# Mathieu's equation as the high-J limit of a near-prolate rotor

## The claim

**Lecturer:** Take a free rigid rotor with rotational constants $A>B>C$, in energy units, about the principal axes $z$, $x$, $y$ respectively. Measure angular momentum in units of $\hbar$. The body-fixed components commute with reversed sign, so their negatives $L_x,L_y,L_z$ obey the ordinary rules, and $H=AL_z^2+BL_x^2+CL_y^2$. With $L^2=N=J(J+1)$, the energy is

$$E=\bar BN+(A-\bar B)W,\qquad \bar B=\frac{B+C}{2},$$

where $W$ is an eigenvalue of

$$\hat W=L_z^2+b\,(L_x^2-L_y^2),\qquad b=\frac{B-C}{2(A-\bar B)},\qquad 0<b<1. \tag{1}$$

I claim that when $J\to\infty$ with $q=bN/2$ fixed, the low levels tend to the eigenvalues of Mathieu's equation,

$$-f''+2q\cos2\chi\,f=Wf,\qquad f(\chi+2\pi)=f(\chi). \tag{2}$$

These are the characteristic values $a_K(q)$ for even solutions ($K\ge0$) and $b_K(q)$ for odd solutions ($K\ge1$), each equal to $K^2$ at $q=0$. The subscript distinguishes $b_K$ from the asymmetry $b$.

**Student:** Exchanging the names $x$ and $y$ would reverse the sign of $q$. And which level gets which value?

**Lecturer:** The shift $\chi\to\chi+\pi/2$ undoes that sign, so the spectrum is unchanged. We keep $q>0$, for which the known ordering is $a_0<b_1<a_1<b_2<a_2<\dots$

Label the rotor levels $J_{K_aK_c}$ in ascending order, with $K_a=0, 1, 1, 2, 2, \dots$ and $K_c=J,J,J-1,J-1,\dots,0$. These labels are $|L_z|$ in the prolate limit and $|L_y|$ in the oblate limit. Matching the two lists, the claim reads

$$W(J_{K,J-K})\to a_K(q),\qquad W(J_{K,J-K+1})\to b_K(q). \tag{3}$$

## First route: ladder operators and a Fourier series

**Lecturer:** Use the eigenstates $|K\rangle$ of $L_z$, with $-J\le K\le J$ and phases such that $L_\pm=L_x\pm iL_y$ give

$$L_\pm|K\rangle=\sqrt{N-K(K\pm1)}\;|K\pm1\rangle.$$

Since $L_x^2-L_y^2=(L_+^2+L_-^2)/2$, the matrix of $\hat W$ has diagonal $K^2$ and couples $K$ to $K\pm2$. The element joining $m-1$ to $m+1$ is

$$t_m=\frac b2\sqrt{[N-m(m-1)][N-m(m+1)]}=q\sqrt{\Big(1-\frac{m^2}{N}\Big)^2-\frac{m^2}{N^2}}.$$

An eigenvector $\sum_Kc_K|K\rangle$, with $c_K=0$ for $|K|>J$, therefore satisfies

$$K^2c_K+t_{K-1}c_{K-2}+t_{K+1}c_{K+2}=Wc_K. \tag{4}$$

At fixed $m$ and $q$, $t_m\to q=bJ(J+1)/2$ as $J\to\infty$, and the ends of the ladder recede. What remains is

$$K^2c_K+q\,(c_{K-2}+c_{K+2})=Wc_K. \tag{5}$$

Multiply by $e^{iK\chi}$, sum over all integers $K$, and put $f=\sum_Kc_Ke^{iK\chi}$. The first term gives $-f''$, and the second gives $q(e^{2i\chi}+e^{-2i\chi})f=2q\cos2\chi\,f$. Integer $K$ makes $f$ periodic, so we have (2).

**Student:** But $K$ is not conserved. Your state could spread to the ends of the ladder, where $t_m$ falls to zero instead of staying near $q$.

**Lecturer:** Then we must bound the spread. Both $L_x^2$ and $L_y^2$ lie between $0$ and $N$, so the asymmetry term in (1) lies between $-2q$ and $2q$. By Weyl's inequality it moves the level that starts at $K_a^2$ by at most $2q$. Hence

$$\langle L_z^2\rangle\le W+2q\le K_a^2+4q. \tag{6}$$

The total weight beyond a cutoff $|K|=K_*$ is then at most $(K_a^2+4q)/K_*^2$, whatever $J$ is. The same argument applies to (5), because $|2q\cos2\chi|\le2q$.

The couplings are bounded by $q$, so cutting both problems at $K_*$ changes a given level by an amount that vanishes as $K_*\to\infty$, uniformly in $J$. The two finite matrices agree element by element as $J\to\infty$, and so do their eigenvalues. That proves (3).

## Second route: separating variables on a sphere

**Student:** Your $\chi$ was a bookkeeping variable. Can you reach the differential equation without any matrix elements?

**Lecturer:** Yes. The spectrum of (1) is fixed by the commutation rules and $J$, so we may let $\mathbf L=-i\,\mathbf x\times\nabla$ act on spherical harmonics $Y$ of degree $J$ on the unit sphere. Define

$$p=1-b\cos2\chi,\qquad r=1+b-(1-b)\cos^2\theta,$$

and introduce sphero-conal coordinates, with $0\le\chi<2\pi$ and $0<\theta<\pi$:

$$x=\sin\theta\sin\chi,\qquad y=\cos\chi\sqrt{\frac r{1+b}},\qquad z=\cos\theta\sqrt{\frac p{1+b}}.$$

They satisfy $x^2+y^2+z^2=1$. Put $du=d\chi/\sqrt p$ and $dv=d\theta/\sqrt r$, and let subscripts $u,v$ denote derivatives:

$$x_u=\sqrt p\,\sin\theta\cos\chi,\qquad x_v=\sqrt r\,\cos\theta\sin\chi,$$

$$y_u=-\frac{\sqrt{pr}\,\sin\chi}{\sqrt{1+b}},\qquad y_v=\frac{(1-b)\sin\theta\cos\theta\cos\chi}{\sqrt{1+b}},$$

$$z_u=\frac{2b\sin\chi\cos\chi\cos\theta}{\sqrt{1+b}},\qquad z_v=-\frac{\sqrt{pr}\,\sin\theta}{\sqrt{1+b}}.$$

Summing squares and cross products gives the metric $ds^2=D\,(du^2+dv^2)$, where

$$D=2b\sin^2\chi+(1-b)\sin^2\theta.$$

The area element is $D\,du\,dv$, and $L^2$, which is minus the Laplacian on the sphere, is

$$L^2=-\frac{\partial_u^2+\partial_v^2}{D}. \tag{7}$$

**Student:** That handles $L^2$, but the asymmetry sits in $\hat W$.

**Lecturer:** Consider $M=\hat W-bL^2=(1-b)L_z^2-2bL_y^2$. A rotation about $z$ moves points along lines of constant $z$, at a speed equal to the magnitude of the surface gradient of $z$. Thus

$$L_z=\frac iD\,(z_u\partial_v-z_v\partial_u),$$

and $L_y$ has the same form with $y$ in place of $z$. Using $pr=(1+b)D+2b(1-b)\cos^2\chi\cos^2\theta$, the derivatives above give

$$(1-b)z_v^2-2b\,y_v^2=(1-b)D\sin^2\theta,$$

$$(1-b)z_u^2-2b\,y_u^2=-2bD\sin^2\chi,$$

$$(1-b)z_uz_v-2b\,y_uy_v=0.$$

The quadratic form of $M$ therefore has no cross term:

$$\langle Y|M|Y\rangle=\iint\big[(1-b)\sin^2\theta\,|Y_u|^2-2b\sin^2\chi\,|Y_v|^2\big]\,du\,dv.$$

Since $\theta$ is independent of $u$ and $\chi$ is independent of $v$, integration by parts yields

$$M=\frac{-(1-b)\sin^2\theta\,\partial_u^2+2b\sin^2\chi\,\partial_v^2}{D}. \tag{8}$$

Combining (7) and (8) eliminates $\partial_v^2$:

$$M+2b\sin^2\chi\,L^2=-\partial_u^2.$$

Apply this to a joint eigenfunction, with $L^2Y=NY$ and $MY=(W-bN)Y$. Let $f(\chi)$ be $Y$ along a closed line of constant $\theta$ on which it does not vanish identically. With $\partial_u=\sqrt p\,\partial_\chi$ and $1-2\sin^2\chi=\cos2\chi$, we obtain

$$-(1-b\cos2\chi)f''-b\sin2\chi\,f'+bN\cos2\chi\,f=Wf, \tag{9}$$

with $f$ periodic. This is Lamé's equation in trigonometric form, and no approximation has been made. Letting $b\to0$ with $bN=2q$ fixed turns it into (2).

**Student:** Equation (9) has infinitely many periodic eigenvalues, while the rotor has finitely many levels at a given $J$. Which ones belong to the rotor?

**Lecturer:** The lowest ones, as many as there are states $|K\rangle$ with $-J\le K\le J$. The reflections $x\to-x$ and $y\to-y$ commute with $\hat W$ and act as $\chi\to-\chi$ and $\chi\to\pi-\chi$. In each of the four parity classes, (9) is a Sturm–Liouville problem on $[0,\pi/2]$, whose eigenvalues are simple and continuous in $b$.

A rotor level is also continuous in $b$, so it stays on the branch that starts at $K^2$, with $0\le K\le J$. That branch keeps $K$ zeros per half period, and the oscillation theorem places all branches with more zeros above it.

**Student:** You also dropped a term containing $f''$. A small coefficient does not make it harmless if $f$ oscillates rapidly.

**Lecturer:** The Rayleigh quotient controls it. Divide (9) by $\sqrt p$ to make it self-adjoint. Then $W+2q$ is a stationary value of

$$\frac{\int_0^{2\pi}\big(p^{1/2}f'^2+4q\cos^2\chi\;p^{-1/2}f^2\big)\,d\chi}{\int_0^{2\pi}p^{-1/2}f^2\,d\chi}$$

over real periodic $f$, and replacing $p$ by $1$ gives the quotient of (2).

Both terms in the numerator are non-negative, and their weights $p^{\pm1/2}$ lie between $(1-b)^{1/2}$ and $(1-b)^{-1/2}$. The weight in the denominator lies between $(1+b)^{-1/2}$ and $(1-b)^{-1/2}$. If $w$ is the Mathieu value of the same rank, the min–max principle gives

$$(1-b)(w+2q)\le W+2q\le\sqrt{\frac{1+b}{1-b}}\;(w+2q). \tag{10}$$

Both factors tend to $1$ as $b\to0$, which proves (3) a second time.

## Large q: the doublets change partners

**Student:** At small $q$ the pairs are $a_K,b_K$, which share $K_a$. How can the same equation produce $K_c$ doublets?

**Lecturer:** The potential $2q\cos2\chi$ has equivalent wells at $\chi=\pi/2$ and $3\pi/2$, separated by barriers of height $4q$. At a distance $\xi$ from either minimum it equals

$$-2q+4q\xi^2-\frac{4}{3}q\xi^4+\dots$$

The quadratic term gives oscillator levels $2(2n+1)\sqrt q$, with $n=0, 1, 2, \dots$ and $\langle\xi^4\rangle=3(2n^2+2n+1)/(4\sqrt q)^2$. Treat the quartic term to first order. Because $\xi$ scales as $q^{-1/4}$, the next corrections scale as $q^{-1/2}$.

Each oscillator level occurs once in each well, so for fixed $n$ and $q\to\infty$ the ordered list falls into pairs:

$$a_n,\ b_{n+1}=-2q+2(2n+1)\sqrt q-\frac{2n^2+2n+1}{4}+O(q^{-1/2}). \tag{11}$$

By (3) these are $J_{n,J-n}$ and $J_{n+1,J-n}$, which share $K_c=J-n$. In the first route $L_\pm$ becomes multiplication by $\sqrt N\,e^{\pm i\chi}$, so the two wells correspond to angular momentum along $+y$ and $-y$, the axis of $C$.

**Student:** Can $q$ be large while $b$ is small?

**Lecturer:** Yes, when $1/N\ll b\ll1$. Take a rigid model standing in for the process gas propene, with assumed constants $A/h$ = 45 GHz, $B/h$ = 9 GHz and $C/h$ = 8 GHz. All the following numbers are the model's.

Here $b$ = 0.0137, so $q$ = 0.753 at $J$ = 10 and $q$ = 17.5 at $J$ = 50. The table gives $W$ for the rotor from (4), and the Mathieu values from (5) cut at $|K|$ = 20.

| $K_a,\ K_c$ | Value | Rotor, $J$ = 10 | Mathieu | Rotor, $J$ = 50 | Mathieu |
|---|---|---|---|---|---|
| $0,\ J$ | $a_0$ | -0.2633 | -0.2682 | -26.7839 | -26.8314 |
| $1,\ J$ | $b_1$ | 0.1867 | 0.1820 | -26.7839 | -26.8313 |
| $1,\ J-1$ | $a_1$ | 1.6813 | 1.6757 | -11.0636 | -11.1869 |
| $2,\ J-1$ | $b_2$ | 3.9603 | 3.9528 | -11.0629 | -11.1862 |
| $2,\ J-2$ | $a_2$ | 4.2233 | 4.2207 | 3.4214 | 3.2588 |
| $3,\ J-2$ | $b_3$ | 9.0340 | 9.0291 | 3.4371 | 3.2745 |
| $3,\ J-3$ | $a_3$ | 9.0463 | 9.0423 | 16.3682 | 16.2016 |

At the lower $J$, the levels with $K_a=2$ and $K_a=3$ pair by $K_a$. At the higher $J$, the lowest six pair by $K_c$, and (11) places the first two doublets at -26.82 and -11.11.

Compare the six lowest rotor levels at $J$ = 10 and $J$ = 50, drawn as points, with the Mathieu values, drawn as curves against $J$ with $q=bJ(J+1)/2$ and $b$ = 0.0137 held fixed. The points lie close to the curves at both values of $J$. Along the curves the doublets change partners: the pairs $a_K,b_K$ that start together at $K^2$ split, and each $a_n$ joins $b_{n+1}$ to form a $K_c$ doublet, the lowest one first.

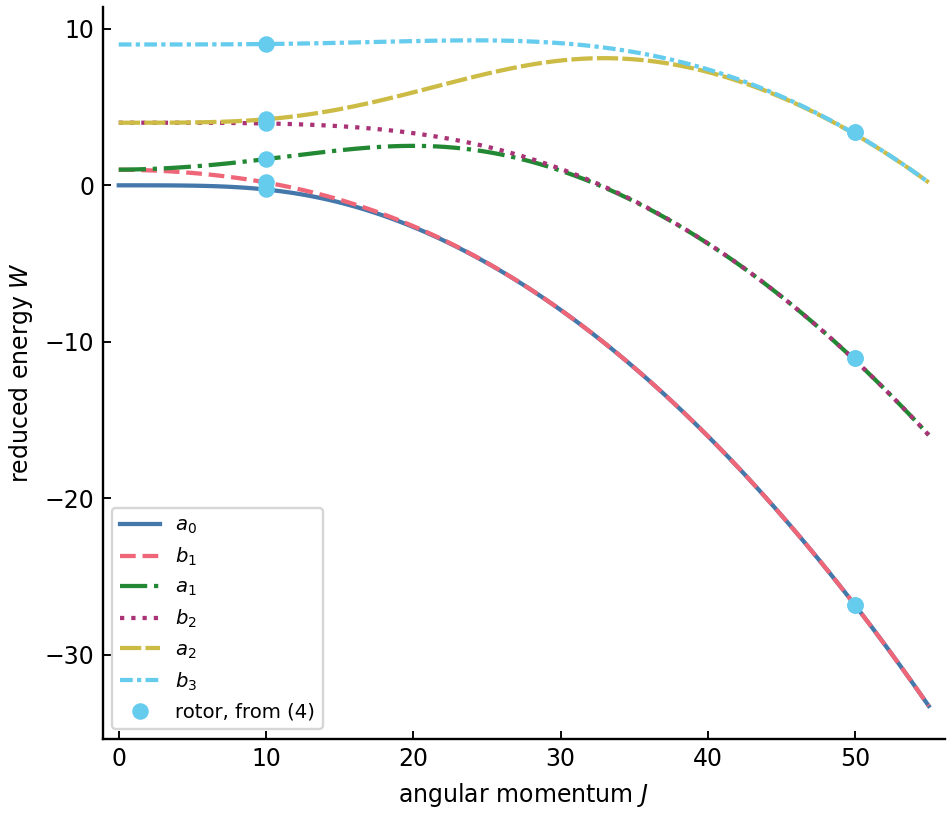

## What each route assumes

**Student:** Then is $K\ll J$ the whole condition?

**Lecturer:** No. Both routes assume the free rigid rotor (1) at a definite integer $J$, and both need small $b$.

The first route uses the ladder algebra and assumes $t_m\approx q$ across the $K$ values that the state occupies. By (6), this is secured when $K_a^2+4q\ll N$, that is, when $K_a\ll J$ and $b\ll1$. It establishes the limit at fixed $q$ and $K_a$.

The second route uses the spherical-harmonic representation and Sturm–Liouville theory. Equation (9) and the bound (10) hold for every $J$, every level and $0<b<1$. Reducing them to Mathieu's equation requires $b\ll1$, with no condition on $K_a$.

**Student:** So the second route guarantees the doublet splittings as well?

**Lecturer:** It bounds the relative error of $W+2q$, which sets no comparable bound on the relative error of a small difference between levels. For the lowest doublet at $J$ = 50, the model rotor gives a splitting of 0.404 MHz and the Mathieu equation gives 0.414 MHz.

On either route, the $K_c$ doublets of (11) need one further premise: the oscillator level must lie far below the barrier, so that $2n+1\ll2\sqrt q$.